# How the width of the ion energy distribution responds in a high-frequency sheath

**Question.** Ar⁺ ions cross a sheath 10 mm wide, driven at 13.56 MHz. If I change one condition, does their energy distribution at the electrode widen or narrow, and by how much?

## Model and result

I take a planar, collisionless sheath with its edge at $x=0$ and the electrode at $x=s$. The width $s$ is constant in time, and the field has the Child-law shape with a modulated amplitude:

$$\mathcal E(x,t)=\frac{4}{3s}\left(\frac xs\right)^{1/3}\left[V+V_1\sin(\omega t+\varphi)\right].$$

Here $V$ is the mean sheath voltage and $V_1$ the rf amplitude. Ions of charge $e$ and mass $M$ enter at a constant rate with vanishing speed. Each enters at its own $t=0$, so the phase $\varphi$ is uniformly distributed. I work to first order in $V_1/V$.

For $V_1=0$, Newton's law is solved by

$$x=s\left(\frac{t}{\tau_i}\right)^3,\qquad \tau_i=\frac{3s}{u},\qquad u=\sqrt{\frac{2eV}{M}},$$

where $\tau_i$ is the transit time and $u$ the impact speed.

The static field does work $eV$ on any path across the sheath. To first order I can evaluate the rf work on the unperturbed path, where $(x/s)^{4/3}=\theta^4$ with $\theta=t/\tau_i$. With $\Omega=\omega\tau_i$, the impact energy is

$$E=eV+eV_1\int_0^1 4\theta^3\sin(\Omega\theta+\varphi)\,d\theta=eV+eV_1\,\mathrm{Im}\left[e^{i(\Omega+\varphi)}G\right].$$

Repeated integration by parts gives

$$G=\int_0^1 4\theta^3e^{-i\Omega(1-\theta)}d\theta=\frac{4}{i\Omega}+\frac{12}{\Omega^2}+\frac{24i}{\Omega^3}-\frac{24\,(1-e^{-i\Omega})}{\Omega^4}.$$

The energy is sinusoidal in $\varphi$. Its distribution is therefore $1/\big(\pi\sqrt{(\Delta E/2)^2-(E-eV)^2}\big)$, with two peaks at the edges, separated by the full width

$$\Delta E=2eV_1|G|.\tag{1}$$

For $\Omega\gg1$, $|G|=(4/\Omega)\left[1-3/(2\Omega^2)+O(\Omega^{-3})\right]$, and the leading term gives

$$\Delta E=\frac{8eV_1}{\omega\tau_i}=\frac{8eV_1}{3\omega s}\left(\frac{2eV}{M}\right)^{1/2}.\tag{2}$$

## Predictions by reasoning

The leading term of $G$ comes from the upper limit of the integral, that is, from the electrode. There the rf field amplitude is $\mathcal E_1=4V_1/(3s)$, and the ion velocity oscillates with amplitude $e\mathcal E_1/(M\omega)$. Multiplying by the momentum $Mu$ gives the energy amplitude, and doubling it reproduces (2):

$$\Delta E=\frac{2e\mathcal E_1u}{\omega}.\tag{3}$$

I use this form to predict each response, holding the other quantities among $\omega$, $s$, $V_1$, $V$ and $M$ fixed unless I say otherwise.

1. **Double the frequency.** The field pushes for half as long before reversing, so the width halves.
2. **Halve the sheath width.** The rf field doubles at the same impact speed, so the energy width doubles.
3. **Double the rf amplitude.** Again the rf field doubles, and so does the width.
4. **Replace Ar⁺ by H⁺.** The velocity oscillation scales as $1/M$ and the momentum as $M^{1/2}$. The width grows by the square root of the argon-to-hydrogen mass ratio.
5. **Double the mean voltage at fixed $s$.** The same velocity oscillation rides on a larger momentum, so the width grows by $\sqrt2$.
6. **Double the mean voltage at fixed ion current density $J$.** Poisson's equation for the mean field gives Child's law, $J=4\varepsilon_0Vu/(9s^2)$, so $s\propto V^{3/4}$. The rf field falls as $V^{-3/4}$ while $u$ rises as $V^{1/2}$. The width shrinks by the factor $2^{-1/4}$.
7. **Make the field uniform.** The rf field at the electrode drops from $4V_1/(3s)$ to $V_1/s$, so I expect a factor $3/4$.

## Calculation

I assume a model sheath with $V=$ 400 V and $V_1=$ 40 V, and use masses of 39.95 amu for Ar⁺ and 1.007 amu for H⁺. The reference case has $u=$ 44.0 km/s, $\tau_i=$ 683 ns and $J=$ 0.692 A/m². In change 6 the sheath expands to 16.8 mm.

Change 7 needs its own path: $x=s\theta^2$ with $\tau_i=2s/u$. The weight $4\theta^3$ becomes $2\theta$, and

$$G=\frac{2}{i\Omega}+\frac{2\,(1-e^{-i\Omega})}{\Omega^2}.$$

Its leading term, inserted in (1), gives (3) with $\mathcal E_1=V_1/s$.

The table lists the high-frequency width (3), its ratio to the reference, and the same ratio from (1) with all terms of $G$ kept.

| Case | $\omega\tau_i$ | $\Delta E$ from (3), eV | Predicted ratio | Ratio from (1) |
|---|---|---|---|---|
| Reference | 58.1 | 5.50 | 1 | 1 |
| 1. Frequency doubled | 116 | 2.75 | 0.500 | 0.500 |
| 2. $s$ halved | 29.1 | 11.0 | 2.000 | 1.997 |
| 3. $V_1$ doubled | 58.1 | 11.0 | 2.000 | 2.000 |
| 4. H⁺ | 9.23 | 34.7 | 6.299 | 6.183 |
| 5. $V$ doubled, fixed $s$ | 41.1 | 7.78 | 1.414 | 1.414 |
| 6. $V$ doubled, fixed $J$ | 69.2 | 4.63 | 0.841 | 0.841 |
| 7. Uniform field | 38.8 | 4.13 | 0.750 | 0.733 |

Every predicted sign holds. For Ar⁺ in the Child-law field the two ratios agree to better than one percent. H⁺ has the smallest $\omega\tau_i$, and its width from (1) lies 1.9 percent below (2); the term $3/(2\Omega^2)$ accounts for 1.8 percent. In the uniform field the leading relative correction is $-\sin\Omega/\Omega$, and (1) lies 2.2 percent below (3).

Changes 5 and 6 both double the mean energy, yet they move the width in opposite directions. At fixed $s$ the transit time shortens, while at fixed $J$ it lengthens as $V^{1/4}$. Change 7 shortens the transit and still narrows the distribution, so the rule $\Delta E\propto V_1/(\omega\tau_i)$ compares sheaths of the same field shape. Between the two shapes, I get the response from the rf field at the electrode.

A factor of 2 separates the two field shapes at large $\Omega$ in the plot of $\Delta E/(2eV_1)=|G|$ against $\Omega=\omega\tau_i$; change 7 gives $3/4$ rather than $1/2$ because it also cuts the transit time to $2/3$ of its value. At small $\Omega$ the leading terms $4/\Omega$ and $2/\Omega$ fail, and both widths from (1) level off at $2eV_1$. The marks for H⁺ at $\Omega=$ 9.23 and the Ar⁺ reference at $\Omega=$ 58.1 both lie where the Child-law curve already follows $4/\Omega$ closely.

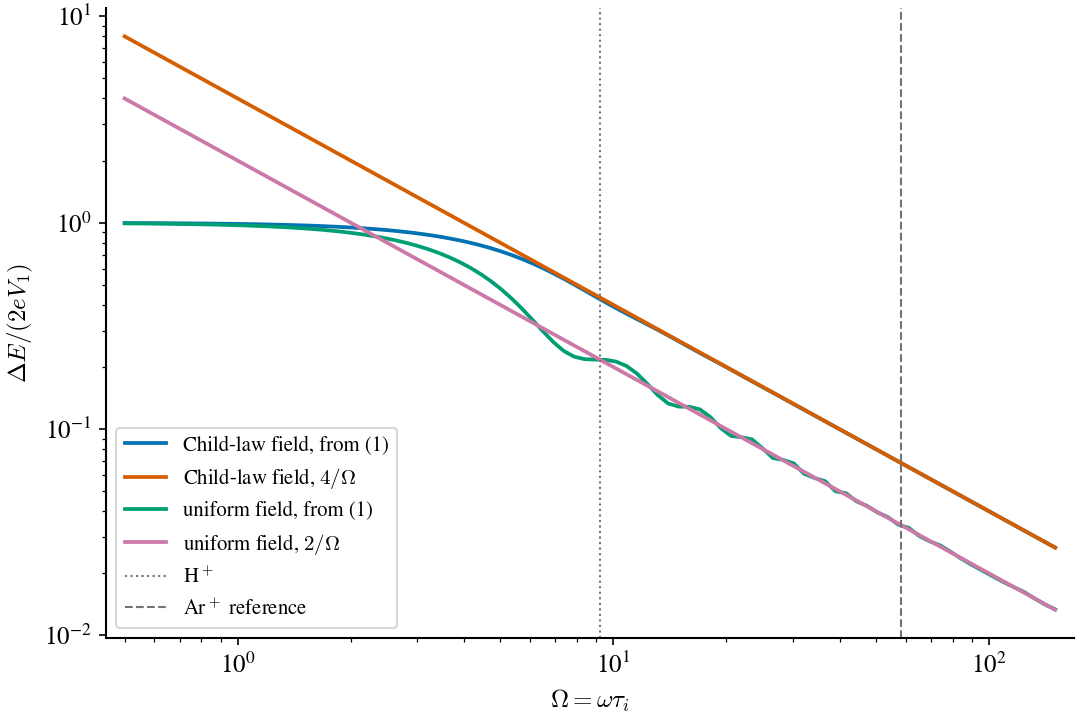

